\section{Sufficient pumping speed for hysteresis-free reactive sputtering}

A metal target sputtered in a reactive gas can have several steady states at one and the same gas inflow. This section derives a pumping speed that excludes this for every collector area. It then shows that the bound is approached as the collector grows, and that no pumping speed is needed for this purpose when the compound yield is at least as large as the metal yield.

\subsection{Premises and conventions}

The metal M forms a compound MO with one oxygen atom per metal atom, and the reactive gas is O$_2$. The model rests on these premises.

\begin{enumerate}
\item The target has area $A_t$, of which a fraction $\theta_t$ is covered by compound and $1-\theta_t$ is metal. The collector, meaning all surfaces that receive sputtered material, has area $A_c$ and compound fraction $\theta_c$. Both surfaces have the same areal density $N_s$ of metal sites, and a site is either metal or compound.
\item The inert-gas ion flux $j$ (ions per area and time) is uniform over the target and is held constant. An ion removes on average $Y_m$ metal atoms from a metal area or $Y_c$ units MO from a compound area. Removal of a unit exposes metal. Both yields are positive.
\item The sputtered material spreads uniformly over the collector and stays there. The collector is not sputtered. An arriving unit covers one site and gives it its own character.
\item An O$_2$ molecule that strikes metal sticks with probability $\alpha>0$ and converts two metal sites to compound. A molecule that strikes compound returns to the gas. Implantation of oxygen is left out of the model.
\item The gas is uniform, with O$_2$ number density $n$ and temperature $T$. The pump removes $Sn$ molecules per unit time, with constant pumping speed $S>0$. The inflow $Q$, in molecules per unit time, is the controlled quantity.
\end{enumerate}

For a Maxwellian gas of molecular mass $m$, the flux onto a wall is
\begin{equation}
\Gamma=n\int_0^\infty u\sqrt{\frac{m}{2\pi k_BT}}\,
e^{-mu^2/(2k_BT)}\,du
=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{n\bar v}{4},
\qquad
\bar v=\sqrt{\frac{8k_BT}{\pi m}},
\label{eq:flux}
\end{equation}
where $\bar v$ is the mean thermal speed. The pump therefore removes $Sn=4S\Gamma/\bar v$ molecules per unit time.

Hysteresis is taken to mean that some inflow $Q$ admits more than one steady state. The process is free of hysteresis if each $Q>0$ admits exactly one.

\subsection{Surface balances}

On the target, oxygen converts metal sites at the rate $2\alpha\Gamma(1-\theta_t)$ per area, and sputtering removes compound sites at the rate $jY_c\theta_t$. Hence
\begin{equation}
N_s\frac{d\theta_t}{dt}=2\alpha\Gamma(1-\theta_t)-jY_c\theta_t .
\label{eq:target}
\end{equation}
Define the scaled oxygen flux
\begin{equation}
x=\frac{2\alpha\Gamma}{jY_c}.
\label{eq:x}
\end{equation}
In the steady state, \eqref{eq:target} becomes $x(1-\theta_t)=\theta_t$, so
\begin{equation}
\theta_t=\frac{x}{1+x},\qquad 1-\theta_t=\frac{1}{1+x}.
\label{eq:thetat}
\end{equation}

The collector receives $jY_c\theta_tA_t$ compound units and $jY_m(1-\theta_t)A_t$ metal atoms per unit time. A fraction $1-\theta_c$ of the compound units lands on metal and converts it to compound. A fraction $\theta_c$ of the metal atoms lands on compound and converts it to metal. The other arrivals leave the character of their site unchanged. With the oxygen from the gas included,
\begin{equation}
N_sA_c\frac{d\theta_c}{dt}
=\left(jY_c\theta_tA_t+2\alpha\Gamma A_c\right)(1-\theta_c)
-jY_m(1-\theta_t)A_t\,\theta_c .
\label{eq:collector}
\end{equation}
Introduce the two ratios
\begin{equation}
r=\frac{Y_m}{Y_c},\qquad a=\frac{A_c}{A_t}.
\label{eq:ratios}
\end{equation}
Set the left side of \eqref{eq:collector} to zero, divide by $jY_cA_t$ and insert \eqref{eq:thetat}:
\begin{equation}
\left(\frac{x}{1+x}+ax\right)(1-\theta_c)=\frac{r}{1+x}\,\theta_c .
\end{equation}
Multiplication by $1+x$ gives $[x+ax(1+x)](1-\theta_c)=r\theta_c$. Solving for the metal fraction yields
\begin{equation}
1-\theta_c=\frac{r}{D(x)},\qquad
D(x)=r+x+ax(1+x)=r+(1+a)x+ax^2 .
\label{eq:thetac}
\end{equation}
Each value of $x$ thus fixes both coverages uniquely.

\subsection{Inflow as a function of the oxygen flux}

In the steady state the inflow equals the loss to the pump plus the uptake by the two surfaces:
\begin{equation}
Q=\frac{4S\Gamma}{\bar v}
+\alpha\Gamma(1-\theta_t)A_t+\alpha\Gamma(1-\theta_c)A_c .
\label{eq:Q}
\end{equation}
The factor 2 of the site balances is absent here because molecules are counted. From \eqref{eq:x}, $\alpha\Gamma=jY_cx/2$. With the scaled pumping speed
\begin{equation}
\sigma=\frac{4S}{\alpha\bar vA_t},
\label{eq:sigma}
\end{equation}
the pump term becomes $4S\Gamma/\bar v=\sigma\alpha\Gamma A_t=(jY_cA_t/2)\,\sigma x$. Insert \eqref{eq:thetat} and \eqref{eq:thetac} into the other two terms:
\begin{equation}
Q=\frac{jY_cA_t}{2}\,q(x),\qquad q(x)=\sigma x+h(x),\qquad
h(x)=\frac{x}{1+x}+\frac{arx}{D(x)} .
\label{eq:q}
\end{equation}
The function $h$ is the scaled uptake by the surfaces. The ion flux enters through the scales of $Q$ and $x$ and has dropped out of $q(x)$. It therefore has no influence on whether hysteresis occurs.

The number of steady states at a given $Q$ is the number of solutions $x$ of \eqref{eq:q}. Since $q(0)=0$, $q$ is continuous, and $q\to\infty$ as $x\to\infty$ for $\sigma>0$, at least one solution exists for each $Q>0$. Two cases remain.

\begin{itemize}
\item If $q$ is strictly increasing, the solution is unique and there is no hysteresis.
\item If $q'(x_0)<0$ at some $x_0>0$, there are points $x_1<x_0<x_2$ with $q(x_1)>q(x_2)>0$. Any level between $q(x_2)$ and $q(x_1)$ is then crossed in $(0,x_1)$, in $(x_1,x_2)$ and in $(x_2,\infty)$, by the intermediate value theorem. At least three steady states share one inflow, and there is hysteresis.
\end{itemize}

The question is thus how negative the slope of $h$ can become.

\subsection{The slope of the surface uptake}

The derivative of $x/D$ is $(D-xD')/D^2$. With $D'=1+a+2ax$,
\begin{equation}
D-xD'=r+(1+a)x+ax^2-(1+a)x-2ax^2=r-ax^2 ,
\end{equation}
and therefore
\begin{equation}
h'(x)=\frac{1}{(1+x)^2}+\frac{ar(r-ax^2)}{D(x)^2}.
\label{eq:hprime}
\end{equation}
The first term belongs to the target, whose uptake rises with the oxygen flux. The second belongs to the collector, whose uptake falls once $ax^2>r$.

To bound the falling part, separate from $h'$ the amount $(1-r)/(1+x)^2$ and call the remainder $R(x)$:
\begin{equation}
h'(x)=-\frac{r-1}{(1+x)^2}+R(x).
\label{eq:split}
\end{equation}
Comparison with \eqref{eq:hprime} gives
\begin{equation}
R=\frac{ar(r-ax^2)}{D^2}+\frac{r}{(1+x)^2}
=\frac{r\left[ar(1+x)^2+D^2-a^2x^2(1+x)^2\right]}{(1+x)^2D^2}.
\end{equation}
The last two terms in the bracket are a difference of squares. Because $D=ax(1+x)+(r+x)$,
\begin{equation}
D^2-a^2x^2(1+x)^2=(r+x)\left[2ax(1+x)+r+x\right].
\end{equation}
The remainder is therefore
\begin{equation}
R(x)=\frac{r\left[ar(1+x)^2+(r+x)^2+2ax(1+x)(r+x)\right]}
{(1+x)^2D(x)^2}>0
\qquad(x\ge0).
\label{eq:R}
\end{equation}
Each term in the bracket is non-negative and the first is positive, which proves the sign for all positive $a$ and $r$.

\subsection{The sufficient pumping speed}

From \eqref{eq:q} and \eqref{eq:split},
\begin{equation}
q'(x)=\sigma-\frac{r-1}{(1+x)^2}+R(x).
\label{eq:qprime}
\end{equation}

\paragraph{Metal yield larger than compound yield.} Let $r>1$. For $x\ge0$ one has $(r-1)/(1+x)^2\le r-1$, so
\begin{equation}
q'(x)\ge\sigma-(r-1)+R(x)>\sigma-(r-1).
\end{equation}
If $\sigma\ge r-1$, then $q'>0$ for all $x\ge0$, and each inflow has exactly one steady state. With \eqref{eq:sigma} this condition reads
\begin{equation}
\boxed{\;S\ \ge\ S_b=\alpha\,\frac{\bar v}{4}\,A_t
\left(\frac{Y_m}{Y_c}-1\right)\;}
\label{eq:result}
\end{equation}
The collector area does not appear in $S_b$, so the condition suffices for any $A_c$.

\paragraph{Compound yield at least as large.} Let $r\le1$. Then $-(r-1)/(1+x)^2\ge0$, and \eqref{eq:qprime} gives $q'(x)\ge\sigma+R(x)>0$. There is no hysteresis at any $S>0$. For equal yields, $D=(1+x)(1+ax)$ and \eqref{eq:hprime} reduces to
\begin{equation}
h'(x)=\frac{1+a+2ax}{(1+x)^2(1+ax)^2}\qquad(r=1),
\end{equation}
which shows the positive slope directly.

The condition $Y_c\ge Y_m$ is also necessary for freedom from hysteresis at every $S>0$. From \eqref{eq:hprime},
\begin{equation}
\lim_{x\to\infty}x^2h'(x)=1-\frac{a^2r}{a^2}=1-r .
\label{eq:tail}
\end{equation}
For $r>1$ this limit is negative, so $h'(x)<0$ at some large $x$. A sufficiently small $\sigma$ then leaves $q'(x)<0$ there, and hysteresis occurs.

\subsection{Approach to the bound for a large collector}

For $r>1$ and a given area ratio $a$, define the threshold
\begin{equation}
\sigma_c(a)=\max_{x\ge0}\left[-h'(x)\right].
\label{eq:sigmac}
\end{equation}
The maximum exists and is positive: $-h'$ is continuous, equals $-(1+a)$ at $x=0$, tends to zero as $x\to\infty$, and is positive somewhere by \eqref{eq:tail}. If $\sigma<\sigma_c$, then $q'<0$ at the maximising point and hysteresis occurs. If $\sigma\ge\sigma_c$, then $q'\ge0$. Since $q'$ is a rational function that does not vanish identically, it has at most a finite number of zeros, so $q$ is strictly increasing. Thus $\sigma_c$ separates the two regimes.

Let the maximum lie at $x_*>0$. Equation \eqref{eq:split} gives
\begin{equation}
\sigma_c(a)=\frac{r-1}{(1+x_*)^2}-R(x_*)<r-1 ,
\end{equation}
so a finite collector needs less than the speed $S_b$. Now hold $x>0$ fixed and let $a\to\infty$. The numerator of \eqref{eq:R} grows as $a$ and the denominator as $a^2$, so $R(x)\to0$ and
\begin{equation}
\lim_{a\to\infty}\left[-h'(x)\right]=\frac{r-1}{(1+x)^2}.
\label{eq:large}
\end{equation}
Because $\sigma_c(a)\ge-h'(x)$ for each $x$, the lower limit of $\sigma_c(a)$ for $a\to\infty$ is at least $(r-1)/(1+x)^2$ for every $x>0$. Taking $x$ as small as desired raises this to $r-1$. Together with the upper bound,
\begin{equation}
\lim_{a\to\infty}\sigma_c(a)=r-1 .
\end{equation}
No smaller bound can therefore hold for all collector areas.

The relative threshold $\sigma_c/(r-1)$ is plotted against the area ratio $a$, with the yield ratio held fixed at $r=2$, 1.1 and 1.02. Each curve rises towards the bound from below as the collector grows. Among these yield ratios, the one closest to 1 needs the largest collector to reach a given fraction of its bound.

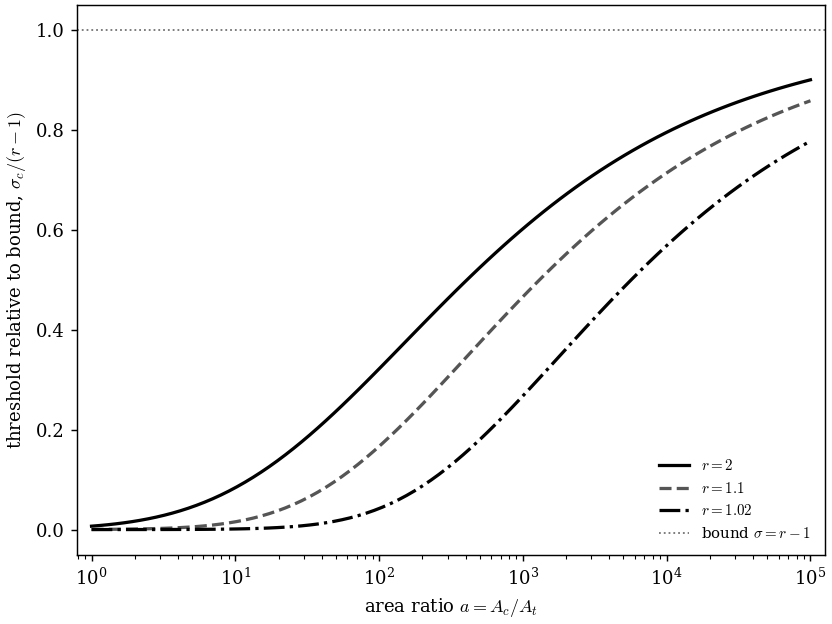

The limit has a direct meaning. For fixed $x>0$ and $a\to\infty$, \eqref{eq:thetac} gives $\theta_c\to1$, so the deposited film is fully oxidised. The scaled uptake becomes
\begin{equation}
h(x)\to\frac{x+r}{1+x}=\theta_t+r(1-\theta_t).
\end{equation}
This is half an O$_2$ molecule for each metal atom that leaves the target, in the units of \eqref{eq:q}. As the target oxidises, the metal output falls from its metallic to its compound value, and the demand for oxygen falls with it. The pump removes the hysteresis when its own removal rate rises at least as fast as this demand falls. The steepest fall occurs at $x\to0$ and has slope $-(r-1)$, which is the bound.

\subsection{Illustration: a Zn/O$_2$ model with nearly equal yields}

Consider a model Zn target in O$_2$ that forms ZnO. The yields and the sticking probability are assumed parameters, so the results belong to the model: $Y_m=$ 2.2, $Y_c=$ 2.0 and $\alpha=$ 0.5. The given conditions are $T=$ 300 K, $m=$ 32 amu, $A_t=$ 100 cm$^2$ and $A_c=$ 2000 cm$^2$. The ratios are $r=$ 1.10 and $a=$ 20.

The mean thermal speed from \eqref{eq:flux} is 446 m/s. Equation \eqref{eq:result} then gives the sufficient pumping speed
\begin{equation*}
S_b=\text{55.7 L/s}.
\end{equation*}
At or above this speed the model has no hysteresis, whatever the collector area.

For the stated collector the threshold follows from \eqref{eq:sigmac}. For $x\le1/5$ one has $ax^2<r$, so $h'>0$ by \eqref{eq:hprime}. Between $x=1/5$ and $x=10$, numerical evaluation shows that $h'$ first falls and then rises, with its minimum at $x_*=$ 2.43, where $-h'=$ 0.00383. For $x>10$, \eqref{eq:split} bounds $-h'$ by $(r-1)/11^2=$ 8.26 × 10⁻⁴, which is smaller. Hence $\sigma_c=$ 0.00383, and the threshold speed is
\begin{equation*}
S_c=\frac{\alpha\bar vA_t}{4}\,\sigma_c=\text{2.13 L/s},
\end{equation*}
which is 3.83 percent of $S_b$.

At half the threshold speed, $S=S_c/2$, the scaled inflow is 1.0279 at $x=2$ and 1.0261 at $x=3$. It falls as the oxygen flux rises. The inflow midway between these values admits steady states with target coverages $\theta_t=$ 0.549, 0.714 and 0.904. At $S=S_b$ the slope $q'$ is positive throughout, and each inflow has one target coverage.